# How does the noise temperature of a 1.4 GHz pHEMT front end respond to the number of parallel cells?

The first stage of my radio-astronomy receiver at 1.4 GHz is a GaAs pHEMT made of 8 identical cells in parallel. The antenna presents 50 Ω, and a lossless series inductor sits between it and the gate.

I describe one cell by a model with assumed noise parameters at this frequency: minimum noise temperature 20 K, noise resistance $r_n$ = 32 Ω and optimum source impedance $z_{\rm opt}=R+jX$ with $R$ = 400 Ω and $X$ = 600 Ω. The inductor is chosen so that the 8 cells together see their optimum.

I know the scaling rule: $N$ cells with independent noise, at fixed bias per cell, keep $F_{\min}$, while $R_n$ becomes $r_n/N$ and $Y_{\rm opt}$ becomes $N y_{\rm opt}$. What does it predict for the noise temperature if I change one thing at a time?

1. I go to 16 cells and rebuild the matching network.
2. I change the number of cells and leave the network alone.
3. I go to 16 cells and retune the inductor, but not the source resistance.
4. I keep 8 cells, but the source resistance drops to 25 Ω.
5. The noise of the cells is no longer independent.

---

## Answer

**In short:** change 1 has no effect. Changes 2, 3 and 4 raise the noise temperature, because the source is no longer at the optimum. Change 5 raises the minimum itself if all noise products have the same positive correlation for every pair of cells. The sizes follow from one relation between the array and a single cell.

### The relation behind the rule

Phasors are rms amplitudes with time factor $e^{j\omega t}$, angle brackets denote averages per unit bandwidth at positive frequencies, and port currents flow into the two-port. The cells have a common ground, the same admittance matrix $y$ with $y_{21}\neq0$, and connections without impedance or mutual coupling.

Let a cell have noise currents $i_1$ and $i_2$ at its ports. They are equivalent to a series voltage $e$ and a parallel current $i$ at the input of a noiseless cell:

$$e=-\frac{i_2}{y_{21}},\qquad i=i_1-\frac{y_{11}}{y_{21}}\,i_2 .$$

In parallel, the port currents add and the admittance matrix becomes $Ny$. Hence

$$e_N=\frac1N\sum_k e_k,\qquad i_N=\sum_k i_k .$$

The noise voltages are averaged and the noise currents are summed. For a source admittance $Y_s=G_s+jB_s$ with $G_s>0$, at the reference temperature $T_0$ = 290 K, the noise factor is

$$F_N(Y_s)=1+\frac{\langle|i_N+Y_se_N|^2\rangle}{4kT_0G_s}.$$

With independent cells, the average equals $N\langle|i+(Y_s/N)e|^2\rangle$. Therefore

$$\boxed{F_N(Y_s)=F_1(Y_s/N)}$$

Each cell behaves as if it had its own source of admittance $Y_s/N$, or impedance $NZ_s$.

To read off the noise parameters, split $i=i_u+y_ce$, with $i_u$ uncorrelated with $e$ and $y_c=g_c+jb_c$. Define $\langle|e|^2\rangle=4kT_0r_n$ and $\langle|i_u|^2\rangle=4kT_0g_u$. Completing the square gives

$$F_1(Y)=F_{\min}+\frac{r_n}{\operatorname{Re}Y}\,|Y-y_{\rm opt}|^2,$$

$$y_{\rm opt}=\sqrt{\frac{g_u}{r_n}+g_c^2}-jb_c,\qquad F_{\min}=1+2r_n(\operatorname{Re}y_{\rm opt}+g_c).$$

Putting $Y=Y_s/N$ reproduces the three scaling statements. In terms of the source impedance $Z_s=R_s+jX_s$, and with the noise temperature $T_e=T_0(F-1)$, the result is

$$T_e=T_{\min}+T_0\,\frac{N r_n}{R_s|z_{\rm opt}|^2}\left|Z_s-\frac{z_{\rm opt}}{N}\right|^2. \tag{1}$$

For $N_0$ = 8 the optimum is (50 + j75) Ω. Its real part equals the antenna resistance, and an inductor of 8.53 nH supplies the reactance. The starting point is thus $T_e=T_{\min}$ = 20 K.

### Change 1: 16 cells, network rebuilt

**Reasoning.** Twice as many cells want half the source impedance. If a lossless network provides it, each cell sees the same impedance as before. Its noise factor cannot change, and neither can that of the array.

**Calculation.** The new optimum is (25 + j37.5) Ω. With this $Z_s$ the last term of (1) vanishes, so $T_e$ stays at 20 K. The noise resistance falls from 4 Ω to 2 Ω. Fixed bias per cell means that the total drain current doubles.

### Change 2: different number of cells, network untouched

**Reasoning.** At fixed $Y_s$, the numerator of the noise temperature has three parts:

$$T_e=\frac{1}{4kG_s}\left[N\langle|i|^2\rangle+\frac{|Y_s|^2}{N}\langle|e|^2\rangle+2\operatorname{Re}\big(Y_s\langle e\,i^*\rangle\big)\right].$$

More cells raise the current part and lower the voltage part. The correlation part does not depend on $N$. Since $|y_{\rm opt}|^2=\langle|i|^2\rangle/\langle|e|^2\rangle$, the first two parts are equal at the starting point $Y_s=N_0y_{\rm opt}$. A step in either direction must then raise their sum, and a small step does so in second order.

**Calculation.** Let $s=N/N_0$. Each of the two equal parts starts at $T_0r_n/R$ = 23.2 K, and the correlation part is −26.4 K. The first part is multiplied by $s$ and the second by $1/s$, so

$$\Delta T_e=T_0\,\frac{r_n}{R}\,h(s),\qquad h(s)=s+\frac1s-2=\frac{(s-1)^2}{s}. \tag{2}$$

Because $h(s)=h(1/s)$, doubling and halving the device cost the same:

- 16 cells: $\Delta T_e$ = 11.6 K, hence $T_e$ = 31.6 K.
- 4 cells: $\Delta T_e$ = 11.6 K, hence $T_e$ = 31.6 K.
- 9 cells: $\Delta T_e$ = 0.322 K, hence $T_e$ = 20.3 K.

The last case shows the second-order behaviour: a relative size change of 1/8 enters (2) through its square.

### Change 3: 16 cells, inductor retuned

**Reasoning.** Retuning removes the reactive part of the mismatch. The source resistance is still twice the optimum, so $T_e$ remains above $T_{\min}$, but the increase must be smaller than in change 2.

**Calculation.** The inductor is halved to 4.26 nH, which makes $X_s=X/N$. With $R_s=R/N_0$, equation (1) becomes

$$\Delta T_e=T_0\,\frac{r_nR}{R^2+X^2}\,h(s). \tag{3}$$

For $s=2$ this is 3.57 K, and $T_e$ = 23.6 K. Dividing (3) by (2) gives

$$\frac{\Delta T_e(\text{retuned})}{\Delta T_e(\text{untouched})}=\frac{R^2}{R^2+X^2}=\frac{1}{1+(X/R)^2},$$

which is 0.308 here. The ratio $X/R$ of the cell is also that of the array, since both parts of $z_{\rm opt}$ are divided by $N$. It therefore determines which fraction of the penalty an inductor can remove, whatever the number of cells.

The two curves touch at 8 cells, where both reach $T_{\min}$. They show $T_e$ against the number of independent cells for a source resistance of 50 Ω, with the inductor either kept at 8.53 nH or retuned for each $N$. Each curve is as high at 4 cells as at 16, and the retuned one is the lower of the two on both sides of the minimum.

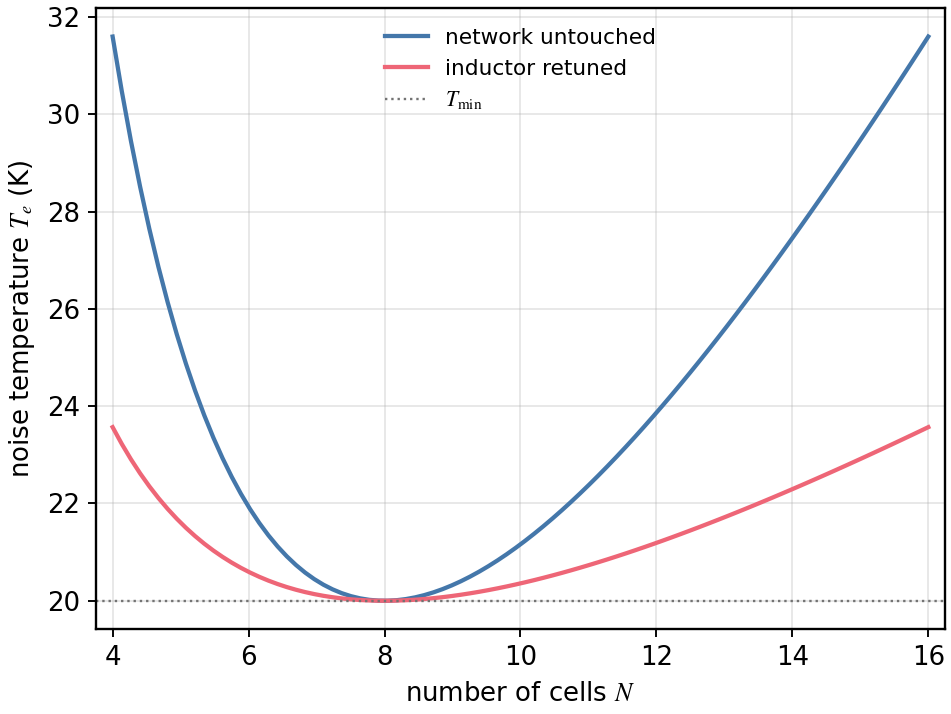

### Change 4: source resistance drops to 25 Ω

**Reasoning.** The 8 cells still want 50 Ω, and the reactance is still right. The resistance is wrong by a factor of two, as in change 3, though in the opposite direction. By the symmetry of $h$, the increase should be the same.

**Calculation.** With $R_s=uR/N_0$ and $X_s=X/N_0$, equation (1) gives

$$\Delta T_e=T_0\,\frac{r_nR}{R^2+X^2}\,h(u).$$

For $u=1/2$ the increase is 3.57 K, so $T_e$ = 23.6 K.

Here the device size offers a remedy. Going to 16 cells moves $\operatorname{Re}Z_{\rm opt}$ to 25 Ω, equal to the new source resistance. Halving the inductor as well brings $T_e$ back to 20 K without a resistance transformer.

### Change 5: the cells share part of their noise

**Reasoning.** Independent contributions add in power, so their sum grows as $N$. A fully common contribution adds in amplitude, and its power grows as $N^2$. If all noise products have the same positive correlation for every pair of cells, the minimum noise temperature rises, and the increase grows with the number of cells.

**Calculation.** Let every pair of different cells have the same correlation $\rho$ in all noise products:

$$\langle i_ki_l^*\rangle=\rho\langle|i|^2\rangle,\quad \langle e_ke_l^*\rangle=\rho\langle|e|^2\rangle,\quad \langle i_ke_l^*\rangle=\rho\langle i\,e^*\rangle\qquad(k\neq l).$$

The double sum over cells has $N$ diagonal terms and $N(N-1)$ terms with weight $\rho$. Hence

$$F_N(Y_s)-1=\kappa\,[F_1(Y_s/N)-1],\qquad \kappa=1+(N-1)\rho .$$

The factor $\kappa$ is the same for every source, so $Y_{\rm opt}$ is still $Ny_{\rm opt}$. The noise resistance becomes $\kappa r_n/N$, and the minimum noise temperature becomes $\kappa T_{\min}$.

For an assumed $\rho$ = 0.05, the original 8 cells have $\kappa$ = 1.35 and $T_e$ = 27 K, an increase of 7 K. No lossless matching network can remove it, because the source is already at the optimum.

The correlation also spoils change 1. With 16 cells and a rebuilt network, the noise temperature is now 35 K. Independence is thus the premise that makes $F_{\min}$ the same for every size.

### Summary

| Change from the starting point | $\Delta T_e$ (K) | $T_e$ (K) |
|---|---:|---:|
| 16 cells, network rebuilt | 0 | 20 |
| 16 cells, network untouched | 11.6 | 31.6 |
| 4 cells, network untouched | 11.6 | 31.6 |
| 9 cells, network untouched | 0.322 | 20.3 |
| 16 cells, inductor retuned | 3.57 | 23.6 |
| 8 cells, source of 25 Ω | 3.57 | 23.6 |
| 8 cells, correlated noise | 7 | 27 |

These temperatures belong to the model cell with its assumed noise parameters. To predict the sign for independent cells, ask what impedance $NZ_s$ each cell sees. If it is still $z_{\rm opt}$, nothing changes; if it is not, the noise temperature rises, whether the device has become too large or too small.